# Current transient for nucleation at a finite rate under diffusion control

## Premises and conventions

A potential step at time $t=0$ starts the deposition of a metal on a flat, inert electrode. The symbol $i$ denotes the magnitude of the cathodic current per unit area of the whole electrode. The ion has bulk concentration $c$ (amount per volume) and diffusion coefficient $D$. Its discharge takes $z$ electrons, the deposit has molar mass $M$ and density $\rho$, and $F$ is the Faraday constant. The derivation rests on these premises.

1. All current deposits metal, and the ions move by diffusion alone in a solution that extends to infinity above the electrode.
2. The overpotential is high enough that the ion concentration vanishes at the surface of the deposit.
3. There are $N_0$ sites per unit area, placed independently and uniformly. Each site turns into one nucleus at a random time, independently of the others, with constant probability $A$ per unit time. A site keeps this rate when the diffusion zone of another nucleus reaches it.
4. An isolated nucleus grows as a hemisphere, and the concentration around it is at each moment the steady-state field for its present radius.
5. Each nucleus is assigned a circular zone on the electrode plane. Ions reach the zones by linear diffusion perpendicular to the plane, with a diffusion layer whose age is counted from $t=0$ for all zones. Where zones overlap, the area counts once.
6. The area of a zone depends on the age of its nucleus alone. The law is fixed by a nucleus born at $t=0$, whose zone must carry the current of an isolated hemisphere.

By premise 3 a site has become a nucleus by time $t$ with probability $1-e^{-At}$. The expected number of nuclei per unit area is therefore

$$N(t)=N_0\left(1-e^{-At}\right),\qquad \frac{dN}{dt}=AN_0e^{-At}.$$

The task is to find $i(t)$, and then to recover $A$ and $N_0$ from the height $i_m$ and the time $t_m$ of its maximum.

## The isolated hemisphere

Let the nucleus have radius $r_0$. The steady-state concentration that vanishes at $r=r_0$ and tends to $c$ far away is

$$c(r)=c\left(1-\frac{r_0}{r}\right).$$

It satisfies $\frac{d}{dr}\left(r^2\frac{dc(r)}{dr}\right)=0$. Its gradient is radial and, at points of the electrode plane, has no component normal to that plane, so the inert plane around the nucleus receives no flux, as it must. The flux into the hemisphere is

$$D\left.\frac{dc(r)}{dr}\right|_{r_0}=\frac{Dc}{r_0}.$$

Each mole deposited adds the volume $M/\rho$. The hemisphere of volume $\frac{2}{3}\pi r_0^3$ and surface $2\pi r_0^2$ thus grows according to

$$2\pi r_0^2\frac{dr_0}{d\tau}=\frac{M}{\rho}\,2\pi r_0^2\,\frac{Dc}{r_0},$$

where $\tau$ is the age of the nucleus. With $r_0=0$ at $\tau=0$, integration of $r_0\,dr_0=(DcM/\rho)\,d\tau$ gives

$$r_0(\tau)=\sqrt{\frac{2DcM\tau}{\rho}}.$$

The current into the nucleus is $zF$ times surface times flux:

$$I_1(\tau)=2\pi zFDc\,r_0(\tau)=2\pi zFDc\sqrt{\frac{2DcM\tau}{\rho}}.$$

## The equivalent planar zone

For linear diffusion to a plane at which the concentration vanishes from $t=0$ on, the concentration at height $y$ is

$$c(y,t)=c\,\operatorname{erf}\!\left(\frac{y}{2\sqrt{Dt}}\right).$$

This solves the diffusion equation, vanishes at $y=0$ and tends to $c$ for $t\to0$ at any $y>0$. Its gradient at the plane is $c/\sqrt{\pi Dt}$, and multiplication by $zFD$ yields the Cottrell current density

$$i_C(t)=zFc\sqrt{\frac{D}{\pi t}}.$$

By premise 6, a nucleus born at $t=0$ has a zone of area $s(t)$ with $i_C(t)\,s(t)=I_1(t)$. Hence

$$s(t)=2\pi D\sqrt{\frac{2DcMt}{\rho}}\sqrt{\frac{\pi t}{D}}
=2\pi Dt\sqrt{\frac{2\pi cM}{\rho}}.$$

Drawing the factor 2 into the root gives

$$s(t)=\pi kDt,\qquad k=\sqrt{\frac{8\pi cM}{\rho}}.$$

The constant $k$ has no dimension, because $cM$ is a mass per volume. A nucleus born at time $u$ has age $t-u$ at time $t$, so premise 6 assigns it the zone $s(t-u)=\pi kD(t-u)$.

## Overlap of the zones

Take an electrode of large area $S$ with $n=N_0S$ sites, and a point $P$ on it far from the edge. A given site is activated between $u$ and $u+du$ with probability $Ae^{-Au}du$. Its zone then contains $P$ at time $t$ if the site lies within the area $s(t-u)$ around $P$, which has probability $s(t-u)/S$. One site therefore covers $P$ with probability

$$p=\frac{1}{S}\int_0^t Ae^{-Au}s(t-u)\,du=\frac{\theta_{ex}}{n},\qquad
\theta_{ex}(t)=N_0\int_0^tAe^{-Au}s(t-u)\,du.$$

The quantity $\theta_{ex}$ is the extended coverage, in which every zone counts in full and overlaps count repeatedly. Since the sites are independent, all of them miss $P$ with probability $(1-\theta_{ex}/n)^n$. For $S\to\infty$ at fixed $N_0$ this tends to $e^{-\theta_{ex}}$. The fraction of the electrode covered by at least one zone is thus

$$\theta(t)=1-e^{-\theta_{ex}(t)}.$$

Premise 3 enters here: sites inside a zone still activate, so the activation time of each site is independent of the positions of the others.

It remains to evaluate the integral. With $s(t-u)=\pi kD(t-u)$, integration by parts gives

$$\int_0^tAe^{-Au}(t-u)\,du=\Big[-e^{-Au}(t-u)\Big]_0^t-\int_0^te^{-Au}du
=t-\frac{1-e^{-At}}{A}.$$

By premise 5 the current density is $i=i_C\,\theta$. The result is the Scharifker–Mostany transient:

$$\boxed{\,i(t)=zFc\sqrt{\frac{D}{\pi t}}\left\{1-\exp\left[-N_0\pi kD\left(t-\frac{1-e^{-At}}{A}\right)\right]\right\}\,}$$

## Limits and the factor 4/3

**Fast nucleation.** For $A\to\infty$ at fixed $N_0$, the bracket tends to $t$ and

$$i(t)\to zFc\sqrt{\frac{D}{\pi t}}\left(1-e^{-N_0\pi kDt}\right).$$

This is the instantaneous case. As $t\to0$ it reduces to $N_0I_1(t)$, the current of $N_0$ independent hemispheres per unit area.

**Slow nucleation.** For $A\to0$ at fixed product $AN_0$, the expansion $e^{-At}=1-At+\frac12A^2t^2-\dots$ gives

$$\theta_{ex}\to\tfrac12AN_0\pi kDt^2.$$

This is the progressive case. Here the current of independent hemispheres is not recovered at early times. Nuclei are born at the constant rate $AN_0$, and their currents add up to

$$AN_0\int_0^tI_1(t-u)\,du=\tfrac23AN_0\,t\,I_1(t),$$

because $I_1$ is proportional to the square root of the age. The transient starts instead as

$$i_C\,\theta_{ex}=\tfrac12AN_0\pi kDt^2\,i_C(t)=\tfrac12AN_0\,t\,I_1(t).$$

The sum of the independent currents is larger by the factor $\frac23\big/\frac12=\frac43$.

The origin of the factor lies in premises 5 and 6. A nucleus born at $u$ is given the current

$$i_C(t)\,s(t-u)=I_1(t-u)\sqrt{\frac{t-u}{t}},$$

which is less than $I_1(t-u)$ for every $u>0$, since its zone is fed through a diffusion layer older than the nucleus.

The Scharifker–Hills progressive form matches the total current of the independent nuclei instead of the current of one nucleus born at $t=0$. Its extended coverage is

$$\theta_{ex}=\tfrac12AN_0\pi k'Dt^2,\qquad k'=\tfrac43k.$$

The small-$A$ limit of the boxed formula has $k$ in place of $k'$. Both forms depend on time in the same way, so a given progressive transient yields a product $AN_0$ from the Scharifker–Hills form that is $\frac34$ of the one from the boxed formula.

## The maximum

Introduce the dimensionless time and the dimensionless ratio

$$x=At,\qquad \alpha=\frac{N_0\pi kD}{A}.$$

Then $\theta_{ex}=\alpha\,(x-1+e^{-x})$, and the current is proportional to $f(x)=x^{-1/2}(1-e^{-\theta_{ex}})$. Differentiation gives

$$f'(x)=\frac{e^{-\theta_{ex}}}{2x^{3/2}}\left[2\alpha x(1-e^{-x})-\left(e^{\theta_{ex}}-1\right)\right].$$

Define

$$\Lambda(x)=\frac{x-1+e^{-x}}{x(1-e^{-x})}=\frac{1}{1-e^{-x}}-\frac1x .$$

Since $\alpha x(1-e^{-x})=\theta_{ex}/\Lambda(x)$, the derivative becomes

$$f'(x)=\frac{\theta_{ex}\,e^{-\theta_{ex}}}{2x^{3/2}}\left[\frac{2}{\Lambda(x)}-\frac{e^{\theta_{ex}}-1}{\theta_{ex}}\right].$$

The two terms in the bracket are monotonic:

- The derivative of $\Lambda$ is
$$\Lambda'(x)=\frac{1}{x^2}-\frac{1}{4\sinh^2(x/2)}>0,$$
because $\sinh(x/2)>x/2$ for $x>0$. The function rises from $\frac12$ at $x\to0$ to 1 at $x\to\infty$, so $2/\Lambda$ falls from 4 to 2.
- The second term equals $\int_0^1e^{\theta_{ex}v}dv$, which grows with $\theta_{ex}$. As $\theta_{ex}$ grows with $x$ from 0 without bound, this term rises from 1 without bound.

The bracket therefore changes sign once, from positive to negative. The transient has one maximum, at $x_m=At_m$, where the extended coverage $\theta_m$ satisfies

$$\Lambda(x_m)=\frac{2\theta_m}{e^{\theta_m}-1}.$$

## From the maximum to $A$ and $N_0$

Let $z$, $c$, $D$, $M$ and $\rho$ be known. The ratio of the peak current to the Cottrell current at the same time is the covered fraction at the peak:

$$q=\frac{i_m}{zFc}\sqrt{\frac{\pi t_m}{D}}=1-e^{-\theta_m}
\quad\Rightarrow\quad \theta_m=-\ln(1-q).$$

The condition for the maximum then contains one unknown, $x_m$. As $\Lambda$ is monotonic, it has one solution if its right-hand side lies between $\frac12$ and 1, and none otherwise. With $x_m$ found,

$$A=\frac{x_m}{t_m},\qquad
N_0=\frac{\theta_m}{\pi kDt_m}\,\frac{x_m}{x_m-1+e^{-x_m}}.$$

The second formula is the definition of $\theta_{ex}$ at $t_m$, solved for $N_0$.

The permitted range of $q$ follows from the two ends of $\Lambda$.

| Limit | Condition | $\theta_m$ | $q$ | $i_m^2t_m/(z^2F^2c^2D)=q^2/\pi$ |
|---|---|---|---|---|
| $x_m\to\infty$, instantaneous | $e^{\theta_m}-1=2\theta_m$ | 1.256 | 0.7153 | 0.1629 |
| $x_m\to0$, progressive | $e^{\theta_m}-1=4\theta_m$ | 2.337 | 0.9034 | 0.2598 |

Strictly between these limits, $i_m$ and $t_m$ determine $A$ and $N_0$ separately. At the instantaneous end the transient contains $N_0$ but not $A$. At the progressive end it contains the product $AN_0$ alone.

The inversion also has a definite direction. Let $i_m$ increase at fixed $t_m$. Then $q$ and $\theta_m$ increase, $2\theta_m/(e^{\theta_m}-1)$ decreases, and so do $x_m$ and $A$. In the formula for $N_0$, the second factor is the inverse of $1-(1-e^{-x_m})/x_m$. Since $(1-e^{-x})/x=\int_0^1e^{-xv}dv$ falls with $x$, this factor increases when $x_m$ decreases. Thus $N_0$ increases.

## Illustration: nickel on indium tin oxide

Consider a model deposition of nickel on a flat indium tin oxide electrode that meets the six premises. The ion is $\mathrm{Ni^{2+}}$, so $z=2$, and its bulk concentration is 50 mol/m³. The atomic mass of nickel is 58.693 amu. Two parameters are assumed: a diffusion coefficient of 5 × 10⁻⁶ cm²/s and a deposit density of 9 g/cm³. The exercise supplies a transient with its maximum at $t_m=$ 2 s and $i_m=$ 7 mA/cm².

**Zone constant.** The molar volume is $M/\rho=$ 6.52 cm³/mol, which gives $k=$ 0.09053.

**Covered fraction.** The Cottrell current density at $t_m$ is 8.607 mA/cm². Hence $q=$ 0.8133 and $\theta_m=$ 1.678. The value of $q$ lies between the two limits in the table, so a solution exists.

**Nucleation rate.** The right-hand side of the condition for the maximum is 0.7706. Solving $\Lambda(x_m)=$ 0.7706 gives $x_m=$ 4.04, and division by $t_m$ gives

$A=$ 2.02 s⁻¹.

**Site density.** The last formula yields

$N_0=$ 7.79 × 10⁵ cm⁻².

At the maximum, the fraction 0.982 of the sites has nucleated. An isolated nucleus born at $t=0$ would then have the radius $r_0(t_m)=$ 0.808 µm. This is an upper bound for the nuclei here: since overlapping area counts once, a nucleus born at $u$ receives at most the current $i_C(t)\,s(t-u)\le I_1(t-u)$, and so it grows no larger than an isolated one of the same age. Even if all $N_0$ sites carried nuclei of this size, their bases would cover at most the fraction $N_0\pi r_0^2=$ 0.016 of the electrode, whereas the diffusion zones cover the fraction 0.813. The current passes its maximum through the overlap of diffusion zones, while most of the oxide is still bare.

The transient at finite $A$ peaks later and lower than both of its limiting forms. The figure shows all three for the nickel example, with $c=$ 50 mol/m³, $D=$ 5 × 10⁻⁶ cm²/s, $A=$ 2.02 s⁻¹ and $N_0=$ 7.79 × 10⁵ cm⁻²; the instantaneous form keeps this $N_0$, and the progressive form, the small-$A$ limit of the boxed formula, keeps the product $AN_0$. At late times the curves merge, since the diffusion zones then cover nearly the whole electrode and each current approaches $i_C(t)$.

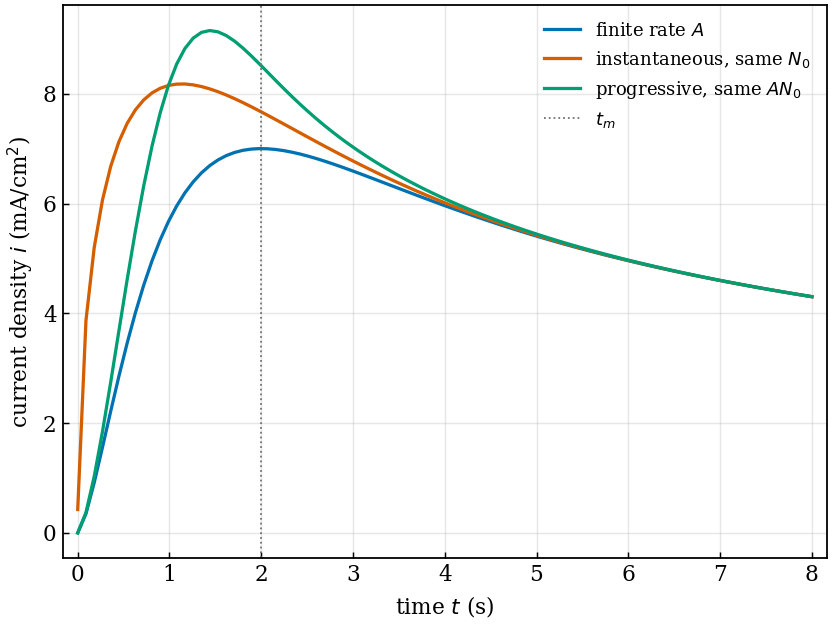

The response to a changed reading follows from the same formulas. With $i_m=$ 7.14 mA/cm² at the same $t_m$, one obtains $A=$ 1.57 s⁻¹ and $N_0=$ 8.94 × 10⁵ cm⁻². The peak current has changed by the factor 1.02, the rate constant by the factor 0.778 and the site density by the factor 1.15, in the directions derived above. These values of $A$ and $N_0$ belong to the model with its assumed diffusion coefficient and density.